**Why does Sn₅²⁻ have n + 1 skeletal pairs but Ge₉⁴⁻ n + 2, and what do the orbital energies reveal?**

I model $\mathrm{Sn_5^{2-}}$ as a trigonal bipyramid ($D_{3h}$) and $\mathrm{Ge_9^{4-}}$ as a capped square antiprism ($C_{4v}$). With one lone pair set aside per atom, they have 6 and 11 skeletal pairs. I have these tangential p levels, made up for the exercise and rounded, with independent standard errors $\sigma=0.03$ eV:

| Cluster | Species | Levels (eV) |
|---|---|---|
| Sn₅ | $a_2'$ | $-0.32$ |
| Sn₅ | $a_2''$ | $-3.68$ |
| Sn₅ | $e'$ | $-4.13,\ -1.47$ |
| Sn₅ | $e''$ | $-3.73,\ -0.19$ |
| Ge₉ | $a_1$ | $-4.32,\ -2.61$ |
| Ge₉ | $a_2$ | $0.87,\ 1.04$ |
| Ge₉ | $e$ | $-4.26,\ -3.02,\ -1.75,\ 0.47,\ 1.05$ |

Tensor surface harmonic theory pairs bonding with antibonding levels, yet these are not mirror images. Which parameters do they determine, how precisely, and where does the extra pair come from?

---

**Answer**

**Model.** Put the $n$ atoms on a sphere, each with one radial and two tangential skeletal orbitals, all orthonormal. Assume that the radial orbitals supply one occupied combination and do not mix with the tangential ones, whose site energy is $\varepsilon$.

On each edge, take p orbitals parallel and perpendicular to the great circle through its atoms, with directions carried along that circle. Assume hopping $t+u$ between the parallel orbitals and $u-t$ between the perpendicular ones, equal for all edges of a cluster. This defines a $2n\times2n$ Hamiltonian $H(t,u)$.

The tin atoms occupy the poles and equator (9 edges). The germanium atoms occupy the north pole and two staggered squares (20 edges), at assumed, error-free polar angles of 70° and 130°.

**Pairing.** Let $J$ turn every tangential orbital by 90° about its outward radius: $\mathbf p\mapsto\hat{\mathbf r}\times\mathbf p$. A cross product is axial, so each point operation $R$ obeys $RJ=\det(R)\,JR$. Thus $J$ maps species $\Gamma$ to $\Gamma\otimes\Gamma_{\rm ps}$, where $\Gamma_{\rm ps}$ is the pseudoscalar.

On every edge $J$ exchanges parallel and perpendicular orbitals, giving

$$JH(t,u)J^{-1}=H(-t,u).$$

For $u=0$, each level $\varepsilon-x$ therefore has a partner $\varepsilon+x$. If none lies at $\varepsilon$, there are $n$ bonding tangential orbitals, and the radial one makes **$n+1$ pairs**.

Now suppose a two-dimensional species satisfies $E\otimes\Gamma_{\rm ps}=E$ and occurs an odd number of times. Its levels pair among themselves, so one must sit at $\varepsilon$. If no other level does, $n-1$ bonding tangential orbitals remain. A closed shell then has **$n$ or $n+2$ pairs**, with the nonbonding level empty or full.

To find the species, note that each unmoved atom contributes a character $2\cos\alpha$ under rotation by $\alpha$, and zero under reflection. Reduction gives

$$\Gamma_\pi(\mathrm{Sn_5})=a_2'+a_2''+2e'+2e'',$$

$$\Gamma_\pi(\mathrm{Ge_9})=2a_1+2a_2+2b_1+2b_2+5e.$$

In $D_{3h}$, $\Gamma_{\rm ps}=a_1''$ exchanges single and double primes, so no species is self-conjugate. In $C_{4v}$, $\Gamma_{\rm ps}=a_2$ leaves $e$ unchanged, and five is odd. Diagonalising at $u=0$, $t\ne0$ gives no level at $\varepsilon$ for Sn₅ and just the forced $e$ level for Ge₉.

**Inversion.** Let $S_\Gamma$ be the sum of the levels of one species, counting each degenerate level once. It is the trace of that symmetry block, so diagonal elements suffice.

On a ring of $m$ atoms at polar angle $\theta$, an edge meets the circle of latitude at angles $\pm\gamma$, with $\tan\gamma=\cos\theta\tan(\pi/m)$. Projection gives the hoppings between south-pointing and between east-pointing orbitals:

$$h_\theta=(u-t)\cos^2\gamma-(t+u)\sin^2\gamma=-t+u\cos2\gamma,$$

$$h_\phi=(t+u)\cos^2\gamma-(u-t)\sin^2\gamma=t+u\cos2\gamma.$$

A ring wave of angular index $k$ has diagonal element $\varepsilon+2h\cos(2\pi k/m)$; a combination of polar orbitals has $\varepsilon$.

For Sn₅, $\gamma=0$. The $k=0$ waves are $a_2'$ ($\phi$) and $a_2''$ ($\theta$). The $k=1$ waves are $e'$ ($\phi$) and $e''$ ($\theta$), each joined by a polar combination:

$$S_{a_2'}=\varepsilon+2t+2u,\qquad S_{a_2''}=\varepsilon-2t+2u,$$

$$S_{e'}=2\varepsilon-t-u,\qquad S_{e''}=2\varepsilon+t-u.$$

For Ge₉, the $k=0$ waves are $a_1$ ($\theta$) and $a_2$ ($\phi$), while $e$ contains the cap and four $k=1$ waves. With $C=\cos2\gamma_1+\cos2\gamma_2=1.21$ for the two squares,

$$S_{a_1}=2\varepsilon-4t+2uC,\qquad S_{a_2}=2\varepsilon+4t+2uC,\qquad S_e=5\varepsilon.$$

**Errors.** Solving these relations gives estimates of the form $\sum_iw_iE_i$ in the listed levels $E_i$. Independent errors then give the variance $\sigma^2\sum_iw_i^2$. For example, germanium's $u$ has four weights $1/(4C)$ and five weights $-1/(5C)$, so its variance is $9\sigma^2/(20C^2)$.

| Parameter | Estimate | Standard error | Model value (eV) |
|---|---|---|---|
| Sn₅, $\varepsilon$ | $(S_{a_2'}+S_{a_2''}+2S_{e'}+2S_{e''})/10$ | $\sqrt{18}\,\sigma/10$ | $-2.304\pm0.013$ |
| Sn₅, $t$ | $(S_{a_2'}-S_{a_2''})/4$ | $\sqrt2\,\sigma/4$ | $0.840\pm0.011$ |
| Sn₅, $u$ | $(2S_{a_2'}+2S_{a_2''}-S_{e'}-S_{e''})/10$ | $\sqrt{12}\,\sigma/10$ | $0.152\pm0.010$ |
| Ge₉, $\varepsilon$ | $S_e/5$ | $\sigma/\sqrt5$ | $-1.502\pm0.013$ |
| Ge₉, $t$ | $(S_{a_2}-S_{a_1})/8$ | $\sigma/4$ | $1.1050\pm0.0075$ |
| Ge₉, $u$ | $(S_{a_1}+S_{a_2}-4S_e/5)/(4C)$ | $3\sigma/(\sqrt{20}\,C)$ | $0.205\pm0.017$ |

The splittings within each species were not used, so they test the model. Diagonalising $H$ with these values reproduces all fifteen levels, with a largest deviation of 0.039 eV.

**Consequences.** The pairing-breaking hopping $u$ differs from zero by 15 standard errors for Sn₅ and 12 for Ge₉. That is why your levels are not mirror images.

The forced level is the middle $e$ level, $E_3$. Its offset $\Delta=E_3-S_e/5$ would vanish for $u=0$. One weight $4/5$ and four weights $-1/5$ give the variance $4\sigma^2/5$, so the data yield $\Delta=-0.248\pm0.027$ eV. The fitted model predicts $-0.242$ eV.

The fitted Sn₅ model has five tangential orbitals below $\varepsilon$, followed by a gap of 2.17 eV, giving $n+1=6$ pairs. In the Ge₉ model, leaving the forced level empty ($n=9$ pairs) gives a gap of 0.87 eV. Filling it gives the larger gap, 2.20 eV, and the $n+2=11$ pairs of $\mathrm{Ge_9^{4-}}$.

The two Ge₉ gaps, plotted against $u$ at fixed $t=1.105$ eV, cross at $u=0$, where exact pairing puts the forced level midway between the bonding and antibonding levels. The sign of $u$ thus decides which closed shell has the larger gap: $n$ pairs for negative $u$, and $n+2$ pairs for positive $u$, as at the fitted $0.205$ eV.

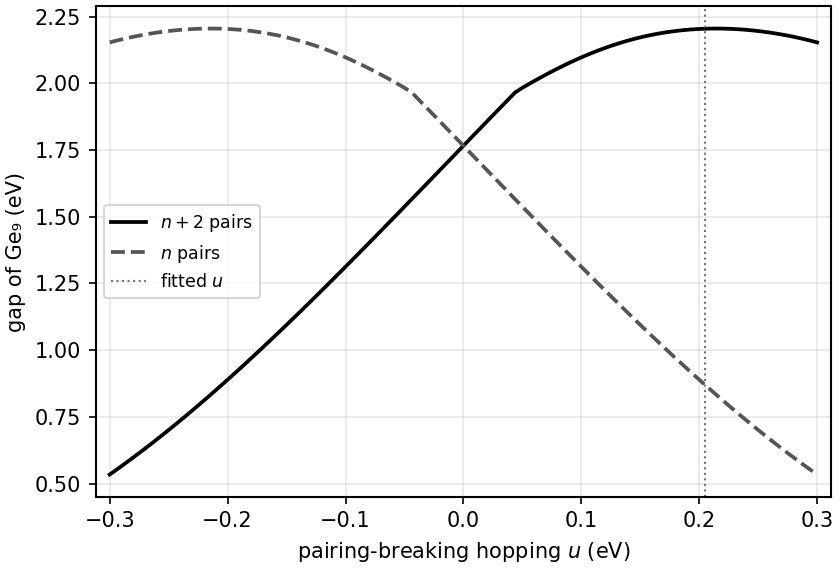

